Dear colleague,

In a random alloy on the diamond lattice with solute fraction $x$, a solute atom has at least one like nearest neighbour with probability $P=1-(1-x)^4$, while the fraction of all bonds that join two solute atoms is $f=x^2$. The first quantity is counted per solute atom and the second per bond. I shall derive both from three premises, connect them by a counting identity, show that they are the fractions you would count in a large crystal, and evaluate them for SiGeSn.

## Premises and conventions

**Premise 1: the lattice.** The sites form a diamond lattice with cubic lattice constant $a$. The crystal is a cube of $L\times L\times L$ conventional cells with periodic boundaries, so it has no surface. A *bond* is a pair of nearest-neighbour sites of this ideal lattice, and each such pair is counted once.

**Premise 2: substitution.** Each site holds one atom, which is Si, Ge or Sn. There are no vacancies and no interstitial atoms.

**Premise 3: randomness.** The species on different sites are statistically independent, and every site has the same probabilities: $x$ for Sn, $y$ for Si and $z$ for Ge, with $x+y+z=1$ and $0<x<1$.

Tin is the solute, and I call Si and Ge together the *host*. We count Sn–Sn pairs and no others, so a Si–Si or Ge–Ge bond is not a like pair in what follows. The premises use no property of tin beyond its label. The results therefore hold for substitutional carbon as well, if it obeys the same premises and $x$ is read as the carbon fraction.

Angle brackets $\langle\cdots\rangle$ denote the average over all arrangements of the atoms, weighted according to Premise 3. A hat marks a fraction counted in one particular arrangement.

## Step 1: neighbours and bonds of the lattice

The diamond lattice consists of two face-centred cubic sublattices. Sublattice I contains the points $(a/2)(m_1,m_2,m_3)$, where the $m$ are integers with an even sum. Sublattice II is the same set shifted by $(a/4)(1,1,1)$. Each contributes four sites to a conventional cell, so the crystal has $N=8L^3$ sites.

A vector from a site of I to a site of II has the form $(a/4)(2m_1+1,\,2m_2+1,\,2m_3+1)$. The three integers in the bracket are odd, so the vector is shortest when each is $\pm1$. This requires each $m$ to be $0$ or $-1$, and the even sum then requires an even number of minus signs. Four vectors remain:

$$
\frac a4(1,1,1),\quad \frac a4(1,-1,-1),\quad \frac a4(-1,1,-1),\quad \frac a4(-1,-1,1). \tag{1}
$$

Their length is $\sqrt3\,a/4$. The shortest vector within one sublattice, such as $(a/2)(1,1,0)$, has the greater length $a/\sqrt2$. The vectors (1) thus lead to the nearest neighbours of a site of I, and their negatives lead to those of a site of II. No two of them differ by a period of the cube, so the four neighbours are distinct sites for every $L\ge1$.

We obtain two facts: every site has four nearest neighbours, and every bond joins the two different sublattices. Counting four bonds at each of the $N$ sites counts each bond twice, once from either end. The number of bonds is therefore

$$
N_b=\frac{4N}{2}=2N. \tag{2}
$$

## Step 2: reducing three species to two

Give site $i$ the variable $s_i$, equal to 1 if it holds Sn and 0 if it holds a host atom. By Premises 2 and 3, $s_i=1$ has probability $x$ and $s_i=0$ has probability $y+z=1-x$. Each $s_i$ is a function of the species on its own site, so the variables of different sites inherit the independence of Premise 3. The average of a product of independent variables is the product of their averages, which gives

$$
s_i^2=s_i,\qquad \langle s_{i_1}s_{i_2}\cdots s_{i_r}\rangle=x^r \quad\text{for } r \text{ distinct sites}. \tag{3}
$$

Every count of Sn–Sn pairs is a function of the $s_i$, and their joint distribution contains $y$ and $z$ through the sum $1-x$ alone. At fixed tin fraction you can therefore change the ratio of Si to Ge without changing any result below.

## Step 3: the neighbours of a tin atom

Let $K_i$ be the number of Sn atoms on the four neighbours of site $i$:

$$
K_i=\sum_{j\in\mathcal N(i)}s_j ,
$$

where $\mathcal N(i)$ is the set of those four sites. We want the distribution of $K_i$ on the condition that site $i$ itself holds Sn. The set $\mathcal N(i)$ does not contain $i$, so $K_i$ is independent of $s_i$, and the condition leaves its distribution unchanged.

A specified pattern with Sn on $k$ of the four neighbours and host atoms on the others has probability $x^k(1-x)^{4-k}$. There are $\binom4k$ such patterns, and they exclude one another, so their probabilities add. A tin atom therefore has $k$ tin neighbours with probability

$$
p_k=\binom4k x^k(1-x)^{4-k},\qquad k=0,1,2,3,4. \tag{4}
$$

By the binomial theorem these probabilities sum to $[x+(1-x)]^4=1$. Having at least one tin neighbour is the complement of having none, and so

$$
\boxed{P=1-p_0=1-(1-x)^4.} \tag{5}
$$

You can recover the same result with Si and Ge kept apart. A tin atom without tin neighbours has $m$ silicon and $4-m$ germanium neighbours, for some $m$ between 0 and 4. Summing over these cases gives

$$
p_0=\sum_{m=0}^4\binom4m y^m z^{4-m}=(y+z)^4=(1-x)^4,
$$

in agreement with Step 2.

The mean number of tin neighbours of a tin atom follows from the definition of $K_i$, since each of its four terms has the average $x$:

$$
\bar k=\sum_{k=0}^4 k\,p_k=4x. \tag{6}
$$

## Step 4: the fraction of Sn–Sn bonds

The product $s_is_j$ equals 1 if the bond $(ij)$ joins two Sn atoms and 0 otherwise. The number of Sn–Sn bonds in an arrangement, and their share of all bonds, are

$$
B=\sum_{(ij)}s_is_j,\qquad \hat f=\frac{B}{2N}, \tag{7}
$$

where the sum runs once over each of the $2N$ bonds. Two bonds that meet at a site contain the same variable, so the terms of this sum are not all independent. The average of a sum is nevertheless the sum of the averages, because linearity requires no independence. Each term has the average $x^2$ by (3). Hence $\langle B\rangle=2Nx^2$, and

$$
\boxed{f=\langle\hat f\rangle=x^2.} \tag{8}
$$

The same reasoning classifies the remaining bonds. A bond joins Sn to a host atom if $s_i(1-s_j)+(1-s_i)s_j=1$, and it joins two host atoms if $(1-s_i)(1-s_j)=1$. Averaging these expressions gives

$$
f_{\text{Sn–host}}=2x(1-x),\qquad f_{\text{host–host}}=(1-x)^2. \tag{9}
$$

The factor 2 counts the two ends on which the tin atom can sit. The three fractions in (8) and (9) add up to 1. The coordination number has cancelled from all of them, because it multiplies the number of bonds of each kind and the total number of bonds alike. In (5) it survives as the exponent.

## Step 5: how the two results are connected

Let $N_s=\sum_i s_i$ be the number of tin atoms, and let $M$ be the number of tin atoms with at least one tin neighbour. In terms of the site variables,

$$
M=\sum_i u_i,\qquad u_i=s_i\Big[1-\prod_{j\in\mathcal N(i)}(1-s_j)\Big]. \tag{10}
$$

The product equals 1 if all four neighbours are host atoms and vanishes otherwise, so $u_i$ is 1 for the atoms we wish to count and 0 for the rest. Its five sites are distinct, and independence gives $\langle u_i\rangle=xP$. Thus

$$
\langle N_s\rangle=Nx,\qquad \langle M\rangle=NxP.
$$

Now add up the tin neighbours of all tin atoms. Each Sn–Sn bond is met once from each end, so in every arrangement

$$
\sum_i s_iK_i=2B. \tag{11}
$$

The average of the left side is $Nx\bar k$ and that of the right side is $4Nf$. Therefore

$$
f=\frac{x\,\bar k}{4}. \tag{12}
$$

Inserting (6) returns $f=x^2$. The bond fraction is thus fixed by the *mean* of the distribution (4), whereas $P$ is fixed by its weight at $k=0$. The mean number of Sn–Sn bonds divided by the mean number of tin atoms is a third quantity, $\langle B\rangle/\langle N_s\rangle=2x$. When you quote a degree of pairing, you need to state which of these denominators you use.

The mean $\bar k$ counts an atom with $k$ tin neighbours $k$ times, while $P$ counts it once if $k\ge1$. Expanding (5) as $P=4x-6x^2+4x^3-x^4$, we find the difference

$$
\bar k-P=p_2+2p_3+3p_4=x^2(6-4x+x^2). \tag{13}
$$

For $0<x<1$ the last bracket lies between 3 and 6, since it decreases steadily from the one end of the interval to the other. It follows that

$$
4x-6x^2<P<4x. \tag{14}
$$

The linear estimate $4x$ therefore exceeds $P$ by less than $6x^2$. As $x\to0$, $P/x$ tends to 4 while $f/x$ tends to zero. The two results differ by one power of $x$ because $P$ takes the first tin atom as given, whereas $f$ includes the probability of finding it.

Identity (11) also gives you a check that does not use Premise 3. Each of the $M$ atoms counted in (10) contributes between 1 and 4 to its left side, and all other sites contribute nothing. Hence $M\le2B\le4M$. For an arrangement containing tin, define $\hat x=N_s/N$ and $\hat P=M/N_s$. Dividing the inequalities by $N_s$ and using $B=2N\hat f$ gives

$$
\frac{\hat f}{\hat x}\le\hat P\le\frac{4\hat f}{\hat x}. \tag{15}
$$

Any three fractions counted on a lattice that obeys Premises 1 and 2 must satisfy (15), whether the alloy is random or not.

## Step 6: isolated pairs and larger clusters

Call a *cluster* a set of tin atoms that is connected through Sn–Sn bonds and has no further tin neighbour. The probability $P$ includes atoms in clusters of every size from two upwards. To separate out the isolated pairs, take a bond $(ij)$ with $i$ on sublattice I and $j$ on sublattice II.

The three other neighbours of $i$ lie on II, and the three other neighbours of $j$ lie on I. These six sites are therefore distinct. The bond is an isolated pair if its two ends hold Sn and all six surrounding sites hold host atoms, which has probability $x^2(1-x)^6$. The mean number of isolated pairs is then

$$
\langle N_2\rangle=2Nx^2(1-x)^6. \tag{16}
$$

A given tin atom can form such a pair with any of its four neighbours, and these four events exclude one another. Each has the conditional probability $x(1-x)^6$. The probability $D$ that a tin atom belongs to an isolated pair, and the probability $G$ that it belongs to a cluster of three or more, are

$$
D=4x(1-x)^6,\qquad G=P-D=1-(1-x)^4-4x(1-x)^6. \tag{17}
$$

Comparison with (4) shows that $D=p_1(1-x)^3$. An atom with a single tin neighbour is part of an isolated pair if that neighbour has host atoms on its three remaining bonds, and this condition supplies the extra factor. Since $D=4x-24x^2+O(x^3)$, the linear terms cancel in $G$, leaving $G=18x^2+O(x^3)$.

## Step 7: from probabilities to counts in one crystal

Your crystal is a single arrangement, so we must show that $\hat f$ and $\hat P$ approach $f$ and $P$ as it grows. The variance of $B$ is the sum of the covariances of all ordered pairs of terms in (7). By (3) there are three cases:

- A bond paired with itself contributes $x^2-x^4$.
- Two bonds that share one site involve three distinct sites and contribute $x^3-x^4$. Each bond has six such partners, three at either end.
- Two bonds without a common site are independent and contribute zero.

Adding these contributions for all $2N$ bonds gives

$$
\operatorname{Var}B=2N\big[x^2-x^4+6(x^3-x^4)\big]=2Nx^2(1-x)(1+7x). \tag{18}
$$

The standard deviation $\sigma_f$ of $\hat f$ is $\sqrt{\operatorname{Var}B}/(2N)$, and relative to the mean it is

$$
\frac{\sigma_f}{f}=\sqrt{\frac{(1-x)(1+7x)}{2Nx^2}}. \tag{19}
$$

For $M$ a bound suffices. The variable $u_i$ depends on site $i$ and its four neighbours. Two such variables are independent unless their groups of five sites overlap, which requires the two central sites to be at most two bonds apart. For a given $i$ there are at most $1+4+4\times3=17$ such sites, including $i$ itself. A variable that takes the values 0 and 1 has a variance of at most $1/4$, so by the Cauchy–Schwarz inequality no covariance exceeds $1/4$. Together with the variance of the sum of the independent $s_i$, this gives

$$
\operatorname{Var}\frac MN\le\frac{17}{4N},\qquad \operatorname{Var}\hat x=\frac{x(1-x)}{N}. \tag{20}
$$

Chebyshev's inequality states that a variable of finite variance departs from its mean by more than $\varepsilon$ with a probability of at most its variance divided by $\varepsilon^2$. At fixed $x$, the variances of $\hat f$, $M/N$ and $\hat x$ all vanish as $N\to\infty$. These quantities therefore converge in probability to $x^2$, $xP$ and $x$. Because $x>0$, the quotient $\hat P=(M/N)/\hat x$ converges in probability to $P$. Equations (5) and (8) thus give the fractions counted in one large crystal.

## Step 8: a prescribed number of tin atoms

Premise 3 lets the number of tin atoms fluctuate. Suppose instead that you prescribe it, $N_s=xN$, and give all placements of these atoms equal weight. One end of a bond then holds Sn with probability $N_s/N$. If it does, the other end holds Sn with probability $(N_s-1)/(N-1)$. The mean bond fraction becomes

$$
f_N=\frac{N_s(N_s-1)}{N(N-1)}=x^2-\frac{x(1-x)}{N-1}. \tag{21}
$$

Given a tin atom on one site, the other $N-1$ sites contain all $N-N_s$ host atoms. Examine its four neighbours in turn. Each host atom found removes one site and one host atom from those that remain, so

$$
P_N=1-\prod_{m=0}^{3}\frac{N-N_s-m}{N-1-m}. \tag{22}
$$

As $N\to\infty$ at fixed $x$, every factor in the product tends to $1-x$. Hence $P_N\to P$ and $f_N\to f$, and the two definitions of randomness have the same limit.

The composition by itself does not determine either quantity. For $x\le1/2$, put tin on each site of sublattice I with probability $2x$ and put none on sublattice II. The mean tin fraction is still $x$, but every bond has one end on II, so $B=M=0$. The range of validity of (5) and (8) is accordingly that of all three premises: a fully occupied diamond lattice without a surface, with independent and identically distributed site occupations, at any $0<x<1$.

## Numerical illustration: SiGeSn with 5 percent tin

Take a model alloy that obeys the three premises, with 5 percent Sn, 15 percent Si and 80 percent Ge. By Step 2, any other division of the host between Si and Ge gives the same numbers. Let the cube have $L$ = 20 cells along each edge. It contains 64000 sites and 128000 bonds, and on average 3200 tin atoms. Equation (4) distributes these atoms as follows.

| Tin neighbours $k$ | Probability $p_k$ | Mean number of such tin atoms |
|---|---|---|
| 0 | 0.8145 | 2606 |
| 1 | 0.1715 | 549 |
| 2 | 0.0135 | 43.3 |
| 3 | 4.75 × 10⁻⁴ | 1.52 |
| 4 | 6.25 × 10⁻⁶ | 0.020 |

**Counted per tin atom.** Equation (5) gives $P$ = 18.5 percent, so that on average 594 tin atoms have a tin neighbour. The linear estimate $4x$ is 20 percent, too high by the 1.45 percentage points of (13). By (17), a tin atom belongs to an isolated pair with probability 14.7 percent and to a larger cluster with probability 3.85 percent.

**Counted per bond.** Equation (8) gives $f$ = 0.25 percent. By (9), Sn–host bonds make up 9.50 percent and host–host bonds 90.25 percent. The cube contains on average 320 Sn–Sn bonds, of which 235 are isolated pairs according to (16). From one arrangement to another, the number of Sn–Sn bonds has the standard deviation 20.3 by (18), which is 6.3 percent of its mean.

**With the number of tin atoms prescribed.** Fixing that number at 3200 lowers the mean bond fraction by 0.030 percent of its value, according to (21). Equation (22) then gives $P_N$ = 18.545 percent, compared with $P$ = 18.549 percent.

In this random SiGeSn alloy you would therefore find a tin neighbour beside 18.5 percent of the tin atoms, although Sn–Sn bonds make up 0.25 percent of all bonds. The two figures differ by a factor of 74.2 and describe the same random distribution of tin.

The tin fraction $x$ alone fixes $P$, $D$ and $G$, counted per tin atom, and $f$, counted per bond; the plot shows all four on logarithmic axes and marks the model alloy at 5 percent Sn. In the dilute limit $P$ follows the linear estimate $4x$ and comes almost entirely from isolated pairs, while $f$ and $G$ grow as $x^2$. With more tin you see $P$ fall below $4x$ and the gap between $P$ and $f$ narrow, while $D$ passes through a maximum and the larger clusters take over.

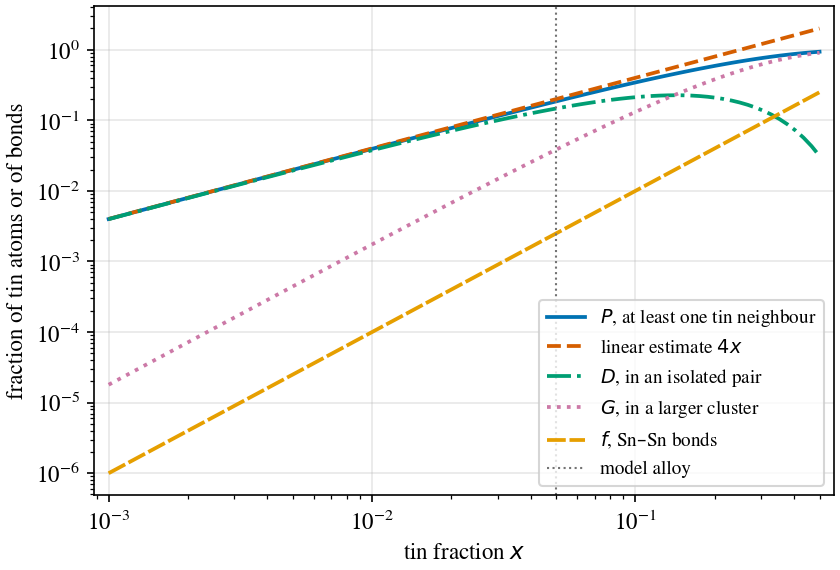

